# Displacement growth in the Bragg glass

**Problem.** An elastic lattice is pinned by weak random impurities. Find how the mean-square relative displacement grows with distance. Show that the growth is logarithmic at large distance, and obtain the decay exponent of translational order by the replica variational method and by functional renormalization. Evaluate the result for a model vortex lattice.

## 1. Premises and conventions

**Lattice.** The lattice has spacing $a$ and no dislocations. It is described by an $N$-component displacement $\mathbf u(\mathbf r)$ in $d$ dimensions, with $2<d<4$ and $\epsilon=4-d$. It is either a stack of planes ($N=1$) or a triangular array ($N=2$); vortex lines have $d=3$, $N=2$. Sums over $\mathbf K$ run over the nonzero reciprocal lattice vectors, of which the $z$ shortest have length $K_0$.

**Energy.** Elasticity is local, with a single stiffness $c$:

$$H=\int d^dr\left[\frac c2(\nabla\mathbf u)^2+V(\mathbf r,\mathbf u(\mathbf r))\right].$$

**Disorder.** The pinning energy $V$ is Gaussian with zero mean. A shift by a lattice vector maps the lattice onto itself, so its covariance is taken periodic:

$$\overline{V(\mathbf r,\mathbf u)V(\mathbf r',\mathbf u')}=\delta^d(\mathbf r-\mathbf r')\,U(\mathbf u-\mathbf u'),$$

$$U(\mathbf u)=\sum_{\mathbf K}g_K\cos(\mathbf K\cdot\mathbf u),\qquad g_K=g\,e^{-K^2\xi^2/2}.$$

Here $g>0$ sets the strength of the pinning and $\xi<a$ its range. An overbar is a disorder average, and angle brackets are a thermal average.

**Limits.** The system is in equilibrium, $k_B=1$, and we take $T\to0$. We write $\int_q=\int d^dq/(2\pi)^d$, with a cutoff $\Lambda_0$ of order $\pi/a$. Distances and pinning lengths are large compared with $1/\Lambda_0$, so convergent integrals are extended to infinity.

The quantities sought are

$$w(r)=\overline{\langle[u_1(\mathbf r)-u_1(0)]^2\rangle},\qquad C(r)=\overline{\langle e^{i\mathbf K_0\cdot[\mathbf u(\mathbf r)-\mathbf u(0)]}\rangle}.$$

Note that $w$ refers to **one Cartesian component**; the mean square of the vector is $Nw$. For isotropic Gaussian displacements with spectrum $S(q)$ per component,

$$w(r)=2\int_q(1-\cos\mathbf q\cdot\mathbf r)\,S(q),\qquad C(r)=e^{-K_0^2w(r)/2}.\tag{1}$$

Sections 2 to 5 work in the Gaussian variational approximation. Section 6 works to first order in $\epsilon$, for $N=1$.

## 2. Replicas and the variational equations

Introduce $n$ copies of the system, with $n\to0$ at the end. Averaging the product of their Boltzmann weights over the Gaussian $V$ gives

$$H_n=\int d^dr\left[\frac c2\sum_\alpha(\nabla\mathbf u_\alpha)^2-\frac1{2T}\sum_{\alpha\beta}U(\mathbf u_\alpha-\mathbf u_\beta)\right].\tag{2}$$

Choose a quadratic trial Hamiltonian $H_0$ in which each component has the correlation matrix $TG_{\alpha\beta}(q)$, and write $G^{-1}_{\alpha\beta}=cq^2\delta_{\alpha\beta}-\sigma_{\alpha\beta}$. The variance of one component of $\mathbf u_\alpha-\mathbf u_\beta$ at a given point is

$$s_{\alpha\beta}=T\int_q\left(G_{\alpha\alpha}+G_{\beta\beta}-G_{\alpha\beta}-G_{\beta\alpha}\right).$$

The Gaussian average of $\cos\mathbf K\cdot(\mathbf u_\alpha-\mathbf u_\beta)$ is $e^{-K^2s_{\alpha\beta}/2}$. Up to a constant, the trial free energy $F_0+\langle H_n-H_0\rangle_0$ per unit volume is therefore

$$F=\frac{NT}2\int_q\left[cq^2\,\mathrm{tr}\,G-\mathrm{tr}\ln G\right]-\frac1{2T}\sum_{\alpha\beta}\sum_{\mathbf K}g_Ke^{-K^2s_{\alpha\beta}/2}.$$

Vary an off-diagonal element $G_{\alpha\beta}(q)$. The first term gives $NT\sigma_{\alpha\beta}/2$. The element enters both $s_{\alpha\beta}$ and $s_{\beta\alpha}$, so the second term gives $-\frac12\sum_{\mathbf K}K^2g_Ke^{-K^2s_{\alpha\beta}/2}$. Stationarity requires

$$\sigma_{\alpha\beta}=\frac{D(s_{\alpha\beta})}{T},\qquad D(s)=\frac1N\sum_{\mathbf K}K^2g_Ke^{-K^2s/2}.\tag{3}$$

Varying a diagonal element in the same way gives $\sigma_{\alpha\alpha}=-\sum_{\beta\ne\alpha}\sigma_{\alpha\beta}$. Each row of $G^{-1}$ thus sums to $cq^2$.

## 3. Solution with broken replica symmetry

We take $\sigma$ to be a hierarchical (Parisi) matrix. For $n\to0$ its off-diagonal elements become a nondecreasing function $\sigma(v)$ on $0<v<1$. Define

$$m(v)=c\mu^2(v)=\int_0^v v'\,\sigma'(v')\,dv'.$$

Parisi's inversion rules for a hierarchical matrix with row sum $cq^2$ are

$$G(q,v)=\frac{\sigma(0)}{(cq^2)^2}+\int_0^v\frac{\sigma'(v')\,dv'}{[cq^2+m(v')]^2},\qquad G_{\alpha\alpha}(q)=G(q,1)+\frac1{cq^2+m(1)}.\tag{4}$$

One momentum integral is needed. Insert $(q^2+\mu^2)^{-2}=\int_0^\infty\tau e^{-\tau(q^2+\mu^2)}d\tau$, do the Gaussian integral over $\mathbf q$, and set $t=\mu^2\tau$:

$$\int_q\frac{\cos\mathbf q\cdot\mathbf r}{(q^2+\mu^2)^2}=j\,\mu^{-\epsilon}f(\mu r),\qquad j=\frac{\Gamma(\epsilon/2)}{(4\pi)^{d/2}},\tag{5}$$

$$f(x)=\frac1{\Gamma(\epsilon/2)}\int_0^\infty t^{\epsilon/2-1}e^{-t-x^2/4t}\,dt.$$

The function $f$ decreases from $f(0)=1$ and vanishes exponentially at large $x$. In $d=3$, $j=1/8\pi$ and $f(x)=e^{-x}$.

Since $s(v)=2T\int_q[G_{\alpha\alpha}-G(q,v)]$, equations (4) and (5) give $s'(v)=-2Tj\mu^{-\epsilon}\sigma'(v)/c^2$. Differentiate (3) with respect to $v$, insert this, and use $D'<0$:

$$\sigma'(v)\left[1-\frac{2j\,|D'(s)|}{c^2\mu^{\epsilon}}\right]=0.$$

The de Almeida–Thouless stability criterion requires the bracket to be nonnegative. A replica-symmetric solution has $\mu=0$ and violates it, because $\epsilon>0$. We therefore take the solution in which $\sigma$ varies continuously over an interval $0<v<v_c$ and is constant above it. On this interval the bracket vanishes:

$$\mu^\epsilon(s)=\frac{2j}{c^2}|D'(s)|=\frac{j}{Nc^2}\sum_{\mathbf K}K^4g_Ke^{-K^2s/2}.\tag{6}$$

**Range of $s$.** At $v=0$ we have $\mu=0$, so (6) gives $s=\infty$ and (3) gives $\sigma(0)=0$. At the other end, $s(v_c)=s(1)=2T\int_q[cq^2+m(1)]^{-1}$, which tends to zero with $T$. Hence $s$ covers the whole interval from $0$ to $\infty$.

**Consistency.** From $dm=v\,d\sigma$ and $T\,d\sigma=D'\,ds$,

$$v=\frac{2Tc}{\epsilon}\,\frac{\mu^2D''}{D'^2}\propto T\,\mu^{d-2}\,\frac{D''}{|D'|}.$$

The factor $\mu^{d-2}$ decreases with $s$ because $d>2$. The last factor is a weighted mean of $K^2/2$, whose derivative with respect to $s$ is minus the corresponding variance. Thus $v$ decreases monotonically with $s$, and $\sigma(v)$ increases as required. Also $v_c\propto T$, so $v_c<1$ at low temperature.

## 4. The displacement correlation

The spectrum is $S(q)=TG_{\alpha\alpha}(q)$. The term $T/[cq^2+m(1)]$ from (4) vanishes as $T\to0$. In the remaining integral, change variable from $v$ to $s$ and then use (6):

$$S(q)=\int_0^\infty\frac{|D'(s)|\,ds}{c^2(q^2+\mu^2)^2}=\frac1{2j}\int_0^\infty\frac{\mu^\epsilon\,ds}{(q^2+\mu^2)^2}.$$

Insert this in (1). By (5), the momentum integral supplies $j\mu^{-\epsilon}[1-f(\mu r)]$, and the prefactors cancel:

$$\boxed{w(r)=\int_0^\infty\left[1-f\big(\mu(s)\,r\big)\right]ds.}\tag{7}$$

Equation (6) contains two lengths. The Larkin length $R_c$ comes from the full sum at $s=0$, and the length $R_a$ from its first shell:

$$R_c=\frac1{\mu(0)},\qquad R_a^{-\epsilon}=\frac{j\,zK_0^4\,g_{K_0}}{Nc^2}.\tag{8}$$

All terms of the sum are positive, so $R_a>R_c$.

## 5. The three regimes

### Larkin regime, $r\ll R_c$

Here $\mu r\ll1$ for every $s$. In the integral for $1-f$, substitute $y=x^2/4t$ and let $x\to0$. For $0<\epsilon<2$,

$$1-f(x)\simeq\frac{(x/2)^\epsilon}{\Gamma(\epsilon/2)}\int_0^\infty\frac{1-e^{-y}}{y^{1+\epsilon/2}}\,dy=\frac{\Gamma(1-\epsilon/2)}{\Gamma(1+\epsilon/2)}\left(\frac x2\right)^\epsilon.$$

Equation (6) gives $\int_0^\infty\mu^\epsilon ds=2jD(0)/c^2$. Therefore

$$w(r)\simeq\frac{\Gamma(1-\epsilon/2)}{\Gamma(1+\epsilon/2)}\,\frac{2jD(0)}{c^2}\left(\frac r2\right)^{4-d}.\tag{9}$$

In $d=3$ this is $w=D(0)\,r/4\pi c^2=[D(0)/|D'(0)|]\,r/R_c$.

### Random-manifold regime, $R_c\ll r\ll R_a$

The summand of (6) is proportional to $K^4e^{-K^2(s+\xi^2)/2}$. For $s+\xi^2\ll a^2$ the sum becomes an $N$-dimensional integral. Rescaling $\mathbf K$ shows that it is proportional to $(s+\xi^2)^{-(N+4)/2}$, so

$$s+\xi^2=\xi^2(\mu R_c)^{-2\zeta},\qquad \zeta=\frac{4-d}{N+4}.$$

With $x=\mu r$ as the variable, (7) becomes

$$w=2\zeta\,\xi^2\left(\frac r{R_c}\right)^{2\zeta}\int_0^{r/R_c}\frac{1-f(x)}{x^{1+2\zeta}}\,dx.$$

The integral converges at zero because $2\zeta<\epsilon$, and at infinity because $\zeta>0$. It is therefore governed by $\mu\sim1/r$. By (6) and (8), $K_0^2s$ is of order one where $\mu\sim1/R_a$, so replacing the sum by an integral requires $r\ll R_a$.

Extend the upper limit to infinity and subtract the added tail. For $r\gg R_c$ we may put $f=0$ in that tail, which then equals $\xi^2$:

$$w(r)\simeq\xi^2\left[k\left(\frac r{R_c}\right)^{2\zeta}-1\right],\qquad k=2\zeta\int_0^\infty\frac{1-f(x)}{x^{1+2\zeta}}\,dx.\tag{10}$$

In $d=3$, integration by parts gives $k=\Gamma(1-2\zeta)$. For vortex lines the variational exponent is $2\zeta=1/3$.

### Logarithmic regime, $r\gg R_a$

Where $\mu r\gg1$, the integrand of (7) is 1 whatever the form of $\mu(s)$. It departs from 1 where $\mu\lesssim1/r\ll1/R_a$, that is, at $K_0^2s\gg1$. There the first shell dominates (6):

$$\mu(s)\simeq\frac1{R_a}\,e^{-K_0^2s/2\epsilon}.$$

With $x=\mu r$ we have $ds=-(2\epsilon/K_0^2)\,dx/x$, and so

$$w(r)\simeq\frac{2\epsilon}{K_0^2}\int_0^{r/R_a}\frac{1-f(x)}x\,dx\simeq\frac{2(4-d)}{K_0^2}\left[\ln\frac r{R_a}+\text{const}\right].\tag{11}$$

In $d=3$ the constant is Euler's constant $\gamma_E$, since $\int_0^X(1-e^{-x})\,dx/x-\ln X\to\gamma_E$. The stiffness and the disorder strength enter through $R_a$ and have dropped out of the coefficient of the logarithm. Writing that coefficient as $2A_d/K_0^2$ gives $A_d=4-d$.

## 6. Functional renormalization for $N=1$

Now $K_0=2\pi/a$, and the whole function $U$ is followed as the cutoff $\Lambda=\Lambda_0e^{-\ell}$ is lowered.

**Flow equation.** Split each field into a slow part $u_\alpha$ and a part $\phi_\alpha$ with wave numbers in the shell just below $\Lambda$. To second order in $\phi$, the disorder term of (2) contributes $\frac12\sum\phi_\alpha M_{\alpha\beta}\phi_\beta$, where

$$TM_{\alpha\beta}=U''_{\alpha\beta}-\delta_{\alpha\beta}\sum_\gamma U''_{\alpha\gamma},\qquad U''_{\alpha\beta}=U''(u_\alpha-u_\beta).$$

Integrating over $\phi$ adds $\frac T2\int_{\rm shell}\mathrm{tr}\ln(cq^2+M)$ to the energy density. The one-loop flow keeps this to second order in $M$. The second-order term is $-\frac T4\,\mathrm{tr}M^2\int_{\rm shell}(cq^2)^{-2}$, with

$$T^2\,\mathrm{tr}M^2=\sum_{\alpha\beta}\left[(U''_{\alpha\beta})^2-2U''(0)U''_{\alpha\beta}\right]+\sum_\alpha\Big(\sum_\gamma U''_{\alpha\gamma}\Big)^2.$$

A $p$-th cumulant of the disorder enters $H_n$ as a sum over $p$ replicas with a factor $T^{1-p}$. The three-replica sum above and the term linear in $M$ each carry one more power of $T$, so they drop out as $T\to0$. Comparing the two-replica sum with (2) gives

$$\frac{\partial U}{\partial\ell}=\frac{\kappa\Lambda^{-\epsilon}}{c^2}\left[\frac12U''^2-U''(0)U''\right],$$

where $\kappa$ is the area of the unit sphere in $d$ dimensions divided by $(2\pi)^d$. The covariance of the pinning force is $-U''$. Define its scaled form $\Delta=-\kappa\Lambda^{-\epsilon}U''/c^2$ and differentiate twice with respect to $u$:

$$\frac{\partial\Delta}{\partial\ell}=\epsilon\Delta-\frac12\left[(\Delta-\Delta(0))^2\right]''.\tag{12}$$

**Fixed point.** For smooth $\Delta$, equation (12) implies $\partial_\ell\Delta''(0)=\epsilon\Delta''(0)-3\Delta''(0)^2$. The initial curvature is negative, so it diverges at a finite $\ell$. We therefore allow cusps at multiples of $a$, and take as a premise that (12) holds between them.

The function $\Delta$ is even and periodic, and has zero mean because it is the derivative of a periodic function. With $y=u/a$ between 0 and 1, these conditions are met by

$$\Delta=b\left[\tfrac16-y(1-y)\right].$$

Since $\frac12\,d^2[y^2(1-y)^2]/dy^2=6[\frac16-y(1-y)]$, the flow preserves this form, with $db/d\ell=\epsilon b-6b^2/a^2$. The nonzero fixed point is

$$b^*=\frac{\epsilon a^2}6,\qquad\Delta^*(0)=\frac{\epsilon a^2}{36}.$$

It is of order $\epsilon$, so the expansion in $U$ is an expansion in $\epsilon$.

**Stability.** The linearized flow maps even polynomials in $y-\frac12$ into themselves without raising the degree $p$. The leading coefficient gives the eigenvalues $\epsilon[1-(p+1)(p+2)/6]$ for $p=2,4,\dots$, all of them negative. A constant perturbation is excluded by the zero mean. The fixed point thus attracts these perturbations.

**Displacements.** To lowest order, the mode $q$ responds linearly, with stiffness $cq^2$, to a Gaussian force whose variance is $-U''(0)$ at $\Lambda=q$. At the fixed point,

$$S(q)=\frac{-U''(0)}{c^2q^4}=\frac{\Delta^*(0)}{\kappa\,q^d}.$$

In (1), the factor $1-\cos\mathbf q\cdot\mathbf r$ cuts off the integral below $q\sim1/r$ and averages to 1 above it. The angular integral cancels $\kappa$, leaving

$$w(r)\simeq2\Delta^*(0)\int_{1/r}\frac{dq}q=\frac{\epsilon a^2}{18}\ln r+\text{const}.$$

Hence $A_d=K_0^2\Delta^*(0)=\pi^2\epsilon/9$.

## 7. Result

Under the premises of Section 1, the variational solution grows as $r^{4-d}$ for $r\ll R_c$ and, if $\xi\ll a$, with the exponent $2(4-d)/(N+4)$ for $R_c\ll r\ll R_a$. For $r\gg R_a$ both methods give a logarithm, which (1) turns into a power law:

$$\boxed{w(r)\simeq\frac{2A_d}{K_0^2}\ln\frac r{R_a}+\text{const},\qquad C(r)\propto r^{-A_d},}$$

$$A_d=4-d\quad\text{(variational)},\qquad A_d=\frac{\pi^2}9(4-d)\quad(N=1,\ \text{first order in }\epsilon).$$

The ratio of the two expressions is 1.097. The density wave $e^{i\mathbf K_0\cdot(\mathbf r-\mathbf u)}$ has the correlation $e^{i\mathbf K_0\cdot\mathbf r}C(r)$, so its structure factor at $\mathbf K_0+\mathbf q$ is the Fourier transform of $C$ at $\mathbf q$. By scaling, this transform varies as $q^{A_d-d}$ and diverges as $q\to0$ when $A_d<d$, which the variational exponent satisfies for $d>2$. These divergent Bragg peaks define the Bragg glass.

## 8. Numerical illustration

Consider a Bitter decoration pattern, a map of vortex positions in one plane, at an induction $B=$ 5 mT. In place of a $\mathrm{Bi_2Sr_2CaCu_2O_8}$ crystal we take the model of Section 1 with $d=3$ and $N=2$, and treat the pattern as a cut through the bulk, normal to the lines. A different stiffness along the lines is removed by rescaling that coordinate, which leaves distances in the cut unchanged.

We assume a pinning range $\xi=$ 100 nm and a Larkin length $R_c=$ 10 µm; the latter fixes $g/c^2$. The results belong to this model and not to the material.

Each primitive cell of the triangular lattice, of area $\sqrt3a^2/2$, carries one flux quantum $\Phi_0=h/2e$. The spacing is $a=(2\Phi_0/\sqrt3B)^{1/2}=$ 0.691 µm, and $K_0=4\pi/\sqrt3a=$ 10.5 µm⁻¹. The reciprocal vectors have $K^2=K_0^2(p_1^2+p_1p_2+p_2^2)$ with integers $p_1,p_2$, so $z=6$. Equations (6) and (8) give

$$\frac{R_a}{R_c}=\frac{\sum_{\mathbf K}K^4e^{-K^2\xi^2/2}}{6K_0^4e^{-K_0^2\xi^2/2}}.$$

This ratio is 12.5, so $R_a=$ 125 µm, or 181 lattice spacings.

The table compares the integral (7), evaluated with $f(x)=e^{-x}$ and the lattice sum (6), with the limiting form for each regime.

| $r$ (µm) | $w$ from (7) (nm²) | Limiting form | Its value (nm²) | $C(r)$ |
|---|---|---|---|---|
| 2 | 962 | Larkin, (9) | 1000 | 0.948 |
| 40 | 1.15 × 10⁴ | Random manifold, (10) | 1.15 × 10⁴ | 0.531 |
| 2000 | 6.11 × 10⁴ | Logarithmic, (11) | 6.07 × 10⁴ | 0.0344 |

Each limiting form lies within 5 percent of the integral. At the largest distance the local decay exponent $-d\ln C/d\ln r$ is 0.96, to be compared with its limit $A_3=1$, for which $C\simeq e^{-\gamma_E}R_a/r$. Across these 2890 lattice spacings, the root-mean-square relative displacement per component is 0.36 of one spacing.

The integral (7) is compared in the figure with the random-manifold form (10) and the logarithmic form (11), each drawn as zero where it would be negative, for $\xi=$ 100 nm, $R_c=$ 10 µm and $B=$ 5 mT. Between $R_c$ and $R_a$ the integral follows (10). Well beyond $R_a$ it falls below this power law and approaches (11), which is a straight line of slope $2/K_0^2$ against $\ln r$.

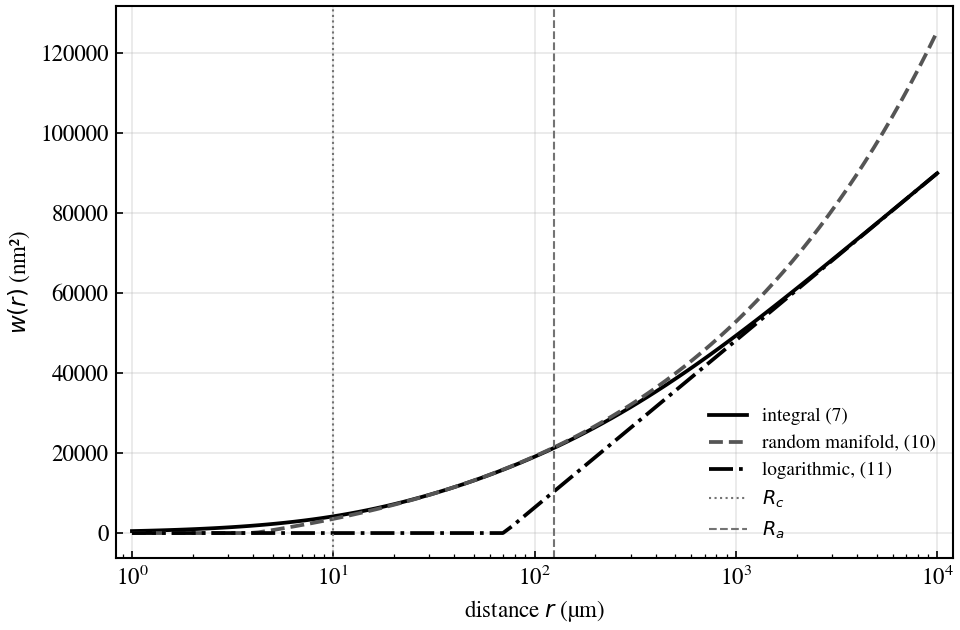

